# Information lost by replacing a measurement with pass or fail

An ellipsometer reads the thickness $X$ of an SiO₂ film on each of $n$ wafers, one reading per wafer. The readings are independent and normal, with unknown mean $\mu$ and known standard deviation $\sigma$. A go/no-go sorter keeps less: it records "pass" if $X\le L$ and "fail" if $X>L$, where $L$ is a fixed upper limit.

**Conventions.** Write

$$
Z=\frac{X-\mu}{\sigma},\qquad z=\frac{L-\mu}{\sigma},\qquad \varphi(z)=\frac{e^{-z^2/2}}{\sqrt{2\pi}},\qquad \Phi(z)=\int_{-\infty}^{z}\varphi(t)\,dt .
$$

A wafer passes with probability $p=\Phi(z)$. Each kind of data gives a maximum-likelihood estimate $\hat\mu$, and $\sqrt n\,(\hat\mu-\mu)$ tends in distribution to a normal variable of mean zero. Call the variance of that limit $V_{\rm m}$ for measured values and $V_{\rm pf}$ for pass/fail data. The efficiency of pass/fail data is

$$
e=\frac{V_{\rm m}}{V_{\rm pf}} .
$$

If all wafers pass or all fail, the pass/fail likelihood has no maximum at a finite $\mu$. Assign $\hat\mu$ some fixed finite value in those cases. Their total probability, $p^n+(1-p)^n$, tends to zero, so the choice does not affect the limit.

**Result.**

$$
\boxed{\,e(z)=\frac{\varphi(z)^2}{\Phi(z)\,[1-\Phi(z)]}\;\le\;\frac{2}{\pi}\,},\qquad\text{with equality only at } z=0 .
$$

Cover the text below each **Predict** until you have written down an answer.

## Route 1: average the score within each class

### Step 1. The score of a measured value

The score is the derivative of the log-likelihood with respect to $\mu$. For one reading,

$$
S=\frac{\partial}{\partial\mu}\left[-\frac{(X-\mu)^2}{2\sigma^2}\right]=\frac{X-\mu}{\sigma^2}=\frac{Z}{\sigma}.
$$

Its mean is zero. Its variance is the Fisher information per wafer, $I_{\rm m}=1/\sigma^2$.

**Predict.** The sorter hides $X$ and reveals the class. What replaces $S$ as the score?

### Step 2. The score of a class

The replacement is the average of $S$ within the class. To prove it for "pass", let $f$ be the density of $X$ and differentiate the pass probability under the integral:

$$
\frac{\partial p}{\partial\mu}=\int_{-\infty}^{L}\frac{\partial f}{\partial\mu}\,dx=\int_{-\infty}^{L}S\,f\,dx=p\,E[S\mid\text{pass}] .
$$

Division by $p$ gives $\partial\ln p/\partial\mu=E[S\mid\text{pass}]$. The same steps over $x>L$ give the score of "fail".

Since $t\varphi(t)=-\varphi'(t)$, the integral of $t\varphi(t)$ up to $z$ is $-\varphi(z)$, and the integral above $z$ is $+\varphi(z)$. Hence

$$
E[Z\mid\text{pass}]=-\frac{\varphi(z)}{\Phi(z)},\qquad
E[Z\mid\text{fail}]=\frac{\varphi(z)}{1-\Phi(z)} .
$$

**Predict.** Weight the squared class scores by the class probabilities. What information results?

### Step 3. The information in the class

$$
I_{\rm pf}=\frac{1}{\sigma^2}\left[\Phi\,\frac{\varphi^2}{\Phi^2}+(1-\Phi)\,\frac{\varphi^2}{(1-\Phi)^2}\right]
=\frac{\varphi^2}{\sigma^2}\left[\frac1\Phi+\frac1{1-\Phi}\right]
=\frac{\varphi^2}{\sigma^2\,\Phi(1-\Phi)} .
$$

For a regular model, the limiting variance of the maximum-likelihood estimate is the reciprocal of the information per observation. Thus $V_{\rm m}=1/I_{\rm m}$ and $V_{\rm pf}=1/I_{\rm pf}$, so

$$
e=\frac{I_{\rm pf}}{I_{\rm m}}=\frac{\varphi(z)^2}{\Phi(z)[1-\Phi(z)]} .
$$

This route also locates the loss. The variance of $Z$ is 1, and it splits into the variance between class means, which is $e$, and the mean variance within classes. Therefore

$$
1-e=E\big[\operatorname{Var}(Z\mid\text{class})\big].
$$

The lost fraction of information is the spread of thickness that remains hidden inside "pass" and "fail", in units of $\sigma^2$.

**Predict.** Which class supplies more of the surviving information when $L$ lies above the mean?

The two terms in Step 3 are in the ratio $1/\Phi$ to $1/(1-\Phi)$, so the failures supply the share $\Phi(z)$. For $z>0$ this exceeds one half.

Take a model oxide with assumed mean 5.0 nm and assumed standard deviation 0.1 nm, and set the limit at 5.2 nm. Then $z=2$. The mean thickness is 4.994 nm among passes and 5.237 nm among failures. Failures make up 2.28 % of the wafers and supply 97.7 % of the pass/fail information.

### Step 4. The upper bound from a square and a disc

**Predict.** Where should the limit sit to maximise $e$, and what is the value there?

At $z=0$, $\varphi^2=1/(2\pi)$ and $\Phi(1-\Phi)=1/4$, so $e(0)=2/\pi$. It remains to show that every other limit gives less. Because $e(-z)=e(z)$, take $z>0$.

Let $U$ and $W$ be independent standard normal variables. The square $|U|<z,\ |W|<z$ has probability $[2\Phi(z)-1]^2$. It lies inside the disc of radius $\sqrt2\,z$, whose probability is

$$
\int_0^{\sqrt2\,z} r\,e^{-r^2/2}\,dr=1-e^{-z^2}.
$$

The part of the disc outside the square has positive area, hence positive probability, so

$$
[2\Phi(z)-1]^2<1-e^{-z^2}.
$$

Now use $1-(2\Phi-1)^2=4\Phi(1-\Phi)$ and $e^{-z^2}=2\pi\varphi^2$. The inequality becomes $2\pi\varphi^2<4\Phi(1-\Phi)$, which is $e(z)<2/\pi$. This completes Route 1.

Step 4 of Route 1 is illustrated by plotting the efficiency $e(z)$ together with the bound $2/\pi$; the curve is the same for every $\mu$ and $\sigma$. It touches the bound only at $z=0$ and falls symmetrically on both sides, to 0.131 at $z=\pm2$.

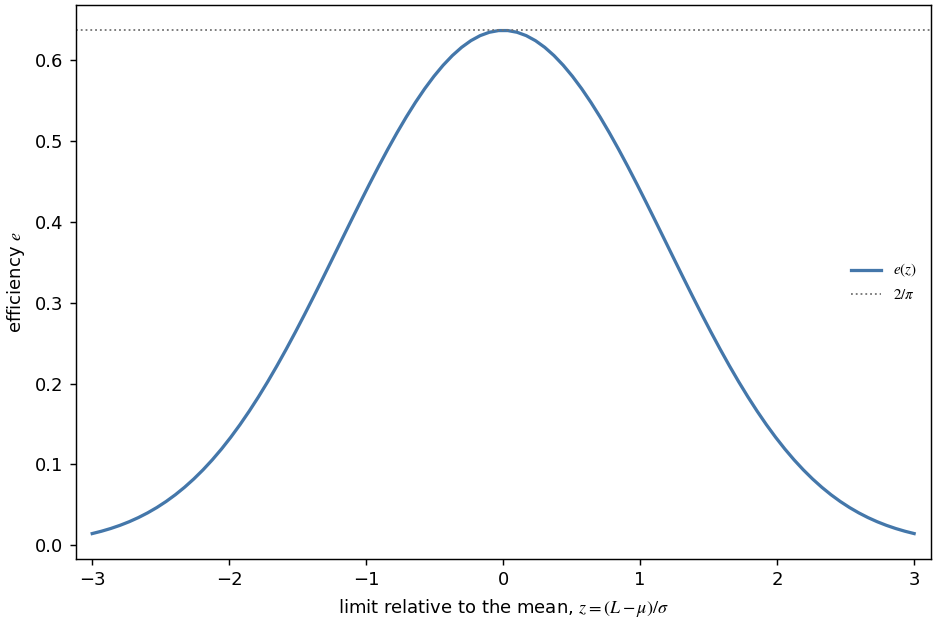

## Route 2: turn the pass fraction into a thickness

This route starts again from the data and uses neither scores nor information.

### Step 1. Write down both estimates

For measured values, the likelihood is largest where $\sum_i(X_i-\mu)^2$ is smallest, at the sample mean $\bar X$. Its variance is $\sigma^2/n$, and $\sqrt n(\bar X-\mu)$ is normal with variance

$$
V_{\rm m}=\sigma^2 .
$$

For pass/fail data, let $K$ wafers pass and put $\hat p=K/n$. The likelihood $p^K(1-p)^{n-K}$ is largest at $p=\hat p$ when $0<K<n$.

**Predict.** How do you convert $\hat p$ into an estimate of the mean thickness?

Since $p=\Phi((L-\mu)/\sigma)$ decreases strictly with $\mu$, the relation can be inverted:

$$
\hat\mu=L-\sigma\,\Phi^{-1}(\hat p).
$$

### Step 2. Carry the counting noise through the inverse

Each pass indicator has variance $p(1-p)$. By the central limit theorem, $\sqrt n(\hat p-p)$ tends to a normal variable with that variance.

**Predict.** By what factor does a small error in $\hat p$ change $\hat\mu$?

The derivative of $\Phi^{-1}$ at $p=\Phi(z)$ is $1/\varphi(z)$, so

$$
\frac{d\mu}{dp}=-\frac{\sigma}{\varphi(z)} .
$$

The delta method states that a function differentiable at $p$, with nonzero derivative there, multiplies the limiting variance by the square of that derivative. Hence

$$
V_{\rm pf}=\frac{\sigma^2\,\Phi(z)[1-\Phi(z)]}{\varphi(z)^2},
\qquad
e=\frac{V_{\rm m}}{V_{\rm pf}}=\frac{\varphi(z)^2}{\Phi(z)[1-\Phi(z)]} .
$$

### Step 3. The upper bound by calculus

At $z=0$ the formula gives $(1/2\pi)/(1/4)=2/\pi$. For other limits, define

$$
D(z)=4\Phi(1-\Phi)-2\pi\varphi^2 .
$$

The inequality $e<2/\pi$ is equivalent to $D>0$. Since $D$ is even, it suffices to treat $z>0$. With $\varphi'=-z\varphi$,

$$
D'(z)=4\varphi(z)\,k(z),\qquad k(z)=\pi z\varphi(z)-[2\Phi(z)-1].
$$

**Predict.** The sign of $D'$ is the sign of $k$. How can you find it without solving $k=0$?

Differentiate once more:

$$
k'(z)=\varphi(z)\,[\pi-2-\pi z^2].
$$

The bracket is positive at $z=0$ and changes sign once for $z>0$. So $k$ rises from $k(0)=0$ and then falls toward $-1$. It is first positive and then negative, with one crossing. Consequently $D$ first rises and then falls. Since $D(0)=0$ and $D(z)\to0$ as $z\to\infty$, $D$ is positive for every finite $z>0$. This completes Route 2.

### Step 4. Convert efficiency into wafers

**Predict.** If $n_{\rm m}$ measured wafers give a certain precision, how many sorted wafers match it?

In large samples the variance of the estimate is represented by $V/n$. Setting $V_{\rm pf}/n_{\rm pf}=V_{\rm m}/n_{\rm m}$ gives $n_{\rm pf}=n_{\rm m}/e$. For the same model oxide and 100 measured wafers, the standard error is 0.010 nm. The last column gives the matching number of sorted wafers, rounded up.

| Limit $L$ (nm) | $z$ | Efficiency $e$ | Fraction lost $1-e$ | Sorted wafers |
|---|---|---|---|---|
| 5 | 0 | 0.637 | 0.363 | 158 |
| 5.10 | 1 | 0.439 | 0.561 | 228 |
| 5.20 | 2 | 0.131 | 0.869 | 763 |

## What each route assumes

**Both routes** assume independent normal readings with a common mean, a known $\sigma$, and a fixed, sharp limit at finite $z$. Here $\sigma$ is the standard deviation of the readings, so it includes both film variation and instrument noise. The sorter must apply its limit to these same readings.

**Route 1** additionally assumes that

- the density can be differentiated with respect to $\mu$ under the integral, which the normal density permits;
- the regularity conditions for maximum likelihood hold: different means give different distributions, the likelihood is smooth in $\mu$, the information is finite and positive, and the estimate is consistent.

The second item links information to estimator variance. The ratio $I_{\rm pf}/I_{\rm m}$ itself needs no large sample: information adds over independent wafers, so the factor $n$ cancels for every $n$.

**Route 2** additionally assumes that

- $n$ tends to infinity with $z$ fixed, so that the central limit theorem applies to the pass fraction;
- $\Phi^{-1}$ is differentiable at $p$, which holds because $0<p<1$ and $\varphi(z)>0$.

It needs no theorem about Fisher information, because it obtains both limiting variances from the estimates themselves.